Induction energy in spherical tensors: the polarizabilities of Zn and the hexadecapole of SF₆ from ten energies

1. Data and model

I have ten values of the induction energy E of a Zn atom, called B, in the field of a source A at distance R. They are made for this exercise, in the form in which a perturbation calculation would deliver this one part of the interaction energy, and are rounded to three figures. In rows 1 to 4 the source is a point charge +e. In rows 5 to 10 it is an SF₆ molecule, and R is measured from the sulfur nucleus. Rows 5 to 7 are averages over all orientations of the molecule with equal weight; in rows 8 to 10 the atom lies on a symmetry axis.

row | source | R (Å) | −E (meV)
1 | charge | 4.0 | 189
2 | charge | 5.0 | 72.5
3 | charge | 7.0 | 18.4
4 | charge | 10.0 | 4.25
5 | SF₆, average | 5.0 | 0.0122
6 | SF₆, average | 6.0 | 0.00113
7 | SF₆, average | 8.0 | 2.96 × 10⁻⁵
8 | SF₆, fourfold axis | 6.0 | 0.00310
9 | SF₆, threefold axis | 6.0 | 0.00136
10 | SF₆, twofold axis | 6.0 | 2.87 × 10⁻⁴

I take the errors of ln|E| to be independent, with mean zero and standard deviation σ = 0.01, rounding included. The distances count as free of error until section 7.

My premises are these. The charge of each partner lies within a sphere about its centre, and the two spheres do not overlap. E is the second-order energy of polarizing B by the permanent moments of A. The atom has a ¹S ground state, a dipole polarizability α₁, a quadrupole polarizability α₂ and none of higher rank. The molecule is a rigid neutral octahedron with a hexadecapole Φ and no moments of higher rank. The unknowns are α₁, α₂ and Φ, and the values I find belong to this model and these made-up data, not to real Zn or SF₆.

2. The induction energy

I count charges in units of e and lengths in Å, and write κ = e²/(4πε₀) = 14.40 eV Å. The axes at A and B are parallel, with z pointing from A to B. I use real Racah harmonics,

C_L0 = P_L(cos θ),
C_L,mc = [2(L−m)!/(L+m)!]^(1/2) P_L^m(cos θ) cos mφ,

and C_L,ms with sin mφ. Here P_L^m is sin^m θ times the mth derivative of the Legendre polynomial P_L. The label M runs over 0, 1c, 1s, 2c, 2s and so on, and m is the number in it. The moments of charges q_a about their centre are Q_LM = Σ_a q_a r_a^L C_LM. The compound index t = (L, M) belongs to A, and u, of rank l, belongs to B.

Outside A its potential, in units of e/(4πε₀), is V = Σ_t Q^A_t C_t/r^(L+1). Near B this function is harmonic, so with r now measured from B it has an expansion V = Σ_u V_u r^l C_u. The coefficients are linear in the moments, V_u = Σ_t Q^A_t T_tu, which defines T. The interaction is

H′ = κ Σ_u V_u Q^B_u = κ Σ Q^A_t T_tu Q^B_u.   (1)

A shift along z preserves the dependence on φ, so T connects equal labels M. To find it I compare the two kinds of harmonic at a small distance b from the axis and a height z above B. The mth derivative of P_L at 1 is (L+m)!/[2^m m! (L−m)!]. To lowest order in b, and apart from a common factor that depends on m and φ,

C_LM/r^(L+1) about A → [(L+m)!/(L−m)!]^(1/2) b^m (R+z)^−(L+m+1),
r^l C_lM about B → [(l+m)!/(l−m)!]^(1/2) b^m z^(l−m).

In the binomial series of (R+z)^−(L+m+1), the coefficient of z^(l−m) is (−1)^(l−m) binom(L+l, l−m) R^−(L+l+1). Matching powers of z gives

T_LM,lM = (−1)^(l−m) [binom(L+l, L+m) binom(L+l, L−m)]^(1/2) R^−(L+l+1),   (2)

for m up to the smaller of L and l.

The induction energy of B is the part of the second-order energy in which A stays in its ground state and B is excited to a state n. The Q^A_t are then ground-state expectation values, and E = −Σ_n |⟨n|H′|0⟩|²/(E_n − E_0). Inserting (1), I get

E = −(κ/2) Σ Q^A_t T_tu α_uu′ T_t′u′ Q^A_t′,   (3)

α_uu′ = 2κ Σ_n Re[⟨0|Q^B_u|n⟩⟨n|Q^B_u′|0⟩]/(E_n − E_0).

The sum in (3) runs over t, t′, u and u′, and the sums over n omit the ground state. The first-order wavefunction gives the induced moments as −Σ_u′ α_uu′ V_u′.

3. An S-state atom and the isotropic coefficients

The S state and the operator Σ_n |n⟩⟨n|/(E_n − E_0) are both invariant under rotation. By the Wigner–Eckart theorem α_uu′ is therefore diagonal, with one value α_l for each rank, measured in Å^(2l+1). Equation (3) becomes a sum of squares:

E = −(κ/2) Σ_l α_l Σ_M (Σ_L Q_LM T_LM,lM)².   (4)

From here on Q_LM means a moment of A.

When A rotates, its moments of rank L transform by an irreducible representation of the rotation group. The orthogonality theorem for these representations gives the uniform average

⟨Q_LM Q_L′M′⟩ = δ_LL′ δ_MM′ S_L/(2L+1), with S_L = Σ_M Q_LM².

S_L is the same in every frame. What remains of (4) is the sum of T² over M. Each m > 0 occurs twice, as mc and ms, so I can let m run over both signs and use Vandermonde's identity:

Σ_m binom(L+l, L+m) binom(L+l, L−m) = binom(2L+2l, 2l).

The averaged energy is

⟨E⟩ = −(κ/2) Σ_L Σ_l binom(2L+2l, 2l) α_l [S_L/(2L+1)] R^−(2L+2l+2).   (5)

For a point charge q, L = 0 and S₀ = q², so that

E = −(κq²/2) Σ_l α_l R^−(2l+2).   (6)

To express α₂ in Cartesian form, I define a tensor C, traceless in each pair of indices, through the induced quadrupole Θ_ab = −Σ C_ab,cd ∂_c∂_d V, with Θ_zz = Q^B_20. The potential V_20 [z² − (x² + y²)/2] induces Θ_zz = −(2C_zz,zz − C_zz,xx − C_zz,yy) V_20 = −3C_zz,zz V_20. The same moment is −α₂V_20, hence α₂ = 3C_zz,zz.

4. The octahedral source

Neutrality removes rank 0, and the inversion centre removes the odd ranks. With Cartesian axes along the bonds, the invariant polynomials of degree 2 are multiples of r², which is not harmonic, so rank 2 vanishes too. Those of degree 4 are spanned by r⁴ and x⁴ + y⁴ + z⁴, which have one harmonic combination.

Let e₁, e₂, e₃ be unit vectors along the three F–S–F axes. As a function of the direction n, the sum Σ_j P₄(n·e_j) is invariant and of rank 4, so it is that combination. The addition theorem then gives the moments in any frame:

Q_4M = (4Φ/7) Σ_j C_4M(e_j).   (7)

Since P₄(1) + 2P₄(0) = 7/4, the prefactor makes Φ equal to Q_40 when z lies along a bond. A second use of the addition theorem gives

S₄ = (4Φ/7)² [3P₄(1) + 6P₄(0)] = 12Φ²/7.

The binomial coefficients in (5) are 45 for l = 1 and 495 for l = 2. Thus

⟨E⟩ = −K₁₂/R¹² − K₁₄/R¹⁴, with K₁₂ = (30/7) κΦ²α₁ and K₁₄ = (330/7) κΦ²α₂.   (8)

For the fixed orientations I need the moments with m ≤ 2. By (2), the squared numerical factors of T are 25 for l = 1, m = 0, then 225 for l = 2, m = 0, and 15 for l = 2, m = 2.

On a fourfold or threefold axis, symmetry removes m = 1 and m = 2. On the fourfold axis Q_40 = Φ. On the threefold axis each e_j has cos θ = 1/√3, and (7) gives Q_40 = −2Φ/3.

On the twofold axis I take the e_j as (1, 0, 1)/√2, (−1, 0, 1)/√2 and (0, 1, 0), for which the components 1c, 1s and 2s vanish. With C_4,2c = (√5/4) sin²θ (7cos²θ − 1) cos 2φ, equation (7) gives Q_40 = −Φ/4 and Q_4,2c = (√5/2)Φ. In (4), the coefficient of Φ²α₁/R¹² is then 25/16, and that of Φ²α₂/R¹⁴ is 225/16 + 75/4 = 21 × 25/16.

Every row of the data now has the form

−E = (κ/2) f Q² R^−(2L+4) (α₁ + gα₂/R²),   (9)

with these constants:

source | L | Q | f | g
charge +e | 0 | 1 | 1 | 1
SF₆, average | 4 | Φ | 60/7 | 11
SF₆, fourfold axis | 4 | Φ | 25 | 9
SF₆, threefold axis | 4 | Φ | 100/9 | 9
SF₆, twofold axis | 4 | Φ | 25/16 | 21

5. The inversion

I reduce each row to X = g/R² and Y = −2E R^(2L+4)/(κf). With ρ = α₂/α₁, equation (9) describes two straight lines:

Y = α₁(1 + ρX) for the charge,
Y = Φ²α₁(1 + ρX) for SF₆.   (10)

These lines show what the data can determine. The sign of Φ drops out. The SF₆ rows are unchanged if both polarizabilities are multiplied by a positive number and Φ is divided by its square root, so they need the charge rows to fix |Φ|. The ratio of two values of Y at different X on one line is monotonic in ρ. Error-free data therefore fix ρ, after which the first line gives α₁ and the second gives Φ².

The errors are equal in ln Y, so I minimize the sum of the squared residuals

r_i = ln Y_i − p_L − ln(1 + ρX_i).

Here p₀ = ln α₁ serves the four charge rows and p₄ = ln(Φ²α₁) the six SF₆ rows; logarithms refer to numerical values in my units. At fixed ρ, the best p_L is the mean of ln Y_i − ln(1 + ρX_i) over its group. With these means inserted, stationarity with respect to ln ρ leaves one equation in one unknown:

Σ_i r_i w_i = 0, with w_i = ρX_i/(1 + ρX_i).   (11)

The quantity w_i is both the derivative of the model's ln Y_i with respect to ln ρ and the fraction of the energy that comes from α₂.

Solving (11) numerically, I find the minimum at ρ = 2.395 Å². In the following table Y is in Å³ for rows 1 to 4 and in Å¹¹ for the rest.

row | X (Å⁻²) | Y | w | r/σ
1 | 0.0625 | 6.720 | 0.130 | 0.76
2 | 0.0400 | 6.294 | 0.087 | -0.99
3 | 0.0204 | 6.136 | 0.047 | 0.85
4 | 0.0100 | 5.903 | 0.023 | -0.62
5 | 0.440 | 48.26 | 0.513 | 0.98
6 | 0.306 | 39.86 | 0.423 | -1.10
7 | 0.172 | 32.96 | 0.292 | 0.34
8 | 0.250 | 37.49 | 0.375 | 0.77
9 | 0.250 | 37.01 | 0.375 | -0.53
10 | 0.583 | 55.53 | 0.583 | -0.45

The residuals give χ² = Σ r_i²/σ² = 6.0 for 10 − 3 = 7 degrees of freedom. The parameters follow from α₁ = exp p₀, α₂ = ρα₁ and |Φ| = exp[(p₄ − p₀)/2].

One straight line, 1 + ρX with ρ = 2.395 Å², describes all ten rows when I divide each Y by the fitted intercept exp p_L of its group and plot it against X. The charge rows reach only X = 0.0625 Å⁻² and stay near the horizontal line for α₂ = 0. The SF₆ rows extend to X = 0.583 Å⁻², where α₂ supplies 58 % of the energy.

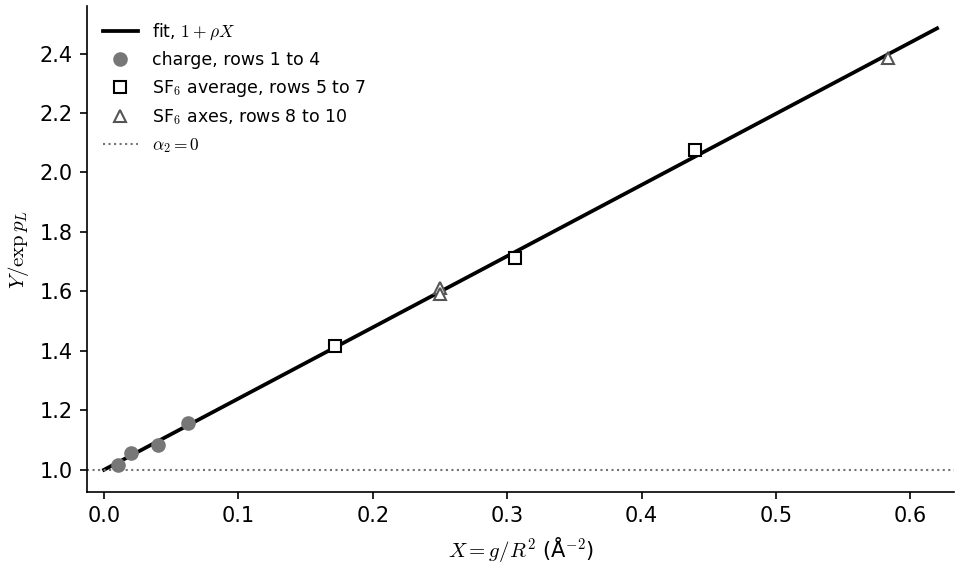

6. How independent errors carry through

Let ln|E_i|, and with it ln Y_i, be in error by ε_i. I work to first order in the errors and evaluate the w_i at the fitted ρ. The residuals are then ε_i − δp_L − w_i δln ρ.

I write ε̄_L and w̄_L for the means over a group, and d_i = w_i − w̄_L for the deviation of a row from its own group's mean. Minimizing over δp_L leaves the residuals ε_i − ε̄_L − d_i δln ρ. The d_i sum to zero in each group, so minimizing over δln ρ gives

δln ρ = Σ_i d_i ε_i/D, with D = Σ_i d_i²,
δp_L = ε̄_L − w̄_L δln ρ.   (12)

For the three parameters this means

δln α₁ = ε̄₀ − w̄₀ δln ρ,
δln α₂ = ε̄₀ + (1 − w̄₀) δln ρ,
δln|Φ| = (ε̄₄ − ε̄₀)/2 − (w̄₄ − w̄₀) δln ρ/2.   (13)

The variances of ε̄₀, ε̄₄ and δln ρ are σ²/4, σ²/6 and σ²/D. The two means share no row, so they are uncorrelated. The covariance of either mean with δln ρ is proportional to the sum of d_i over its group, which is zero. The variances in (13) therefore add:

var(ln α₁) = σ² [1/4 + w̄₀²/D],
var(ln α₂) = σ² [1/4 + (1 − w̄₀)²/D],
var(ln|Φ|) = (σ²/4) [1/4 + 1/6 + (w̄₄ − w̄₀)²/D].   (14)

The table gives w̄₀ = 0.0719, w̄₄ = 0.427 and D = 0.0622. My results, each with one standard deviation, are

α₁ = (5.801 ± 0.033) Å³,
α₂ = (13.89 ± 0.52) Å⁵,
|Φ| = (2.003 ± 0.016) e Å⁴,
C_zz,zz = α₂/3 = (4.63 ± 0.17) Å⁵.

The relative errors of the three parameters are 0.58 %, 3.8 % and 0.78 %.

By (12), information on ρ comes from the spread of w within a group. The SF₆ rows supply 89 % of D. The charge rows alone would give ρ to 12 %, against 4.0 % for all ten. Thus the molecule supplies most of the information on the ratio of the polarizabilities, and the charge sets their scale.

The two groups lie at different mean w, so comparing the two lines requires ρ. That step is the last term in the variance of ln|Φ|, and it makes up 83 % of that variance. It also ties |Φ| to α₂. From (13),

cov(ln α₂, ln|Φ|) = −(σ²/2) [1/4 + (1 − w̄₀)(w̄₄ − w̄₀)/D],

which corresponds to a correlation coefficient of -0.95.

For the isotropic coefficients in (8), δln K₁₂ = δp₄ and δln K₁₄ = δp₄ + δln ρ. Their variances are σ²[1/6 + w̄₄²/D] and σ²[1/6 + (1 − w̄₄)²/D], and I obtain

K₁₂ = 1440 eV Å¹², with a relative error of 1.8 %,
K₁₄ = 3.78 × 10⁴ eV Å¹⁴, with a relative error of 2.3 %.

Treating α₂ and |Φ| as independent would overstate the error of K₁₄, giving 4.1 %.

Equation (12) also tells me where a pair of fourfold and twofold energies at a common distance is most informative. With ξ = ρ/R², their values of w differ by

Δw = 12ξ/[(1 + 9ξ)(1 + 21ξ)] = 12/(1/ξ + 30 + 189ξ),

and the pair taken alone has D = Δw²/2. The last denominator is smallest at ξ = 1/√189, where Δw = (√21 − 3)/(√21 + 3). For the fitted ρ this is at R = 5.7 Å, where one such pair gives ρ with a relative error of √2 σ/Δw = 6.8 %.

7. Errors common to all rows

If every energy is too large in magnitude by the same factor, p₀ and p₄ shift equally and ρ stays fixed. Both polarizabilities take on that factor, while |Φ| is unchanged.

If every stated distance is λ times the true one, Y is multiplied by λ^(2L+4) and X by λ⁻². The lines (10) fit as well as before with ρ multiplied by λ², α₁ by λ⁴, α₂ by λ⁶ and |Φ| by λ⁴. A relative error of 0.20 % in the length scale thus moves |Φ| by one standard deviation. Neither of these common errors changes a residual, so χ² cannot reveal them.

8. Two checks of the angular dependence

Rows 8 and 9 share R and g, so (9) predicts the ratio 4/9 = 0.444 for their energies, whatever the parameters. The data give 0.439 with a relative error of √2 σ, that is ± 0.006. They agree with the prediction within one standard deviation.

The second check concerns the premise that the molecule has no moment above rank 4. In (4), a rank-6 moment would form a cross term with Φ proportional to α₁R⁻¹⁴, the same power of R that carries α₂. The average (5) has no cross terms, and there a rank-6 moment first enters at R⁻¹⁶. I therefore repeat the fit with rows 1 to 7, which involve the isotropic coefficients alone.

For this subset I denote the deviations by d′_i and their sum of squares by D′ = 0.0314, keeping the same w_i. In (14), 1/3 replaces 1/6, D′ replaces D, and w̄₄ is taken over three rows. The result is

α₁ = (5.789 ± 0.037) Å³,
α₂ = (14.24 ± 0.75) Å⁵,
|Φ| = (1.994 ± 0.020) e Å⁴.

The two fits share data, so their difference needs its own variance. Within each group d_i and d′_i differ by a constant, which makes Σ d_i d′_i over the seven rows equal to D′. By (12) the two estimates of ln ρ then have covariance σ²/D, and their difference has variance σ²(1/D′ − 1/D). The difference, subset minus full fit, is 0.027, with a standard deviation of 0.040. At this precision the oriented rows give no evidence against the model.

9. Comparison with the generating values

The data were made from (9) with the assumed model values α₁ = 5.8 Å³, α₂ = 14 Å⁵ and |Φ| = 2.0 e Å⁴. Each energy was then displaced and rounded, the largest resulting |ε_i| being 1.1 σ. Inserted into (12) and (13), these ε_i predict δln α₂ = -0.0077 and δln|Φ| = 0.0015. The full nonlinear fit differs from the generating values by -0.0077 and 0.0015 in the same two logarithms. All three inferred parameters lie within one standard deviation of the values that produced the data.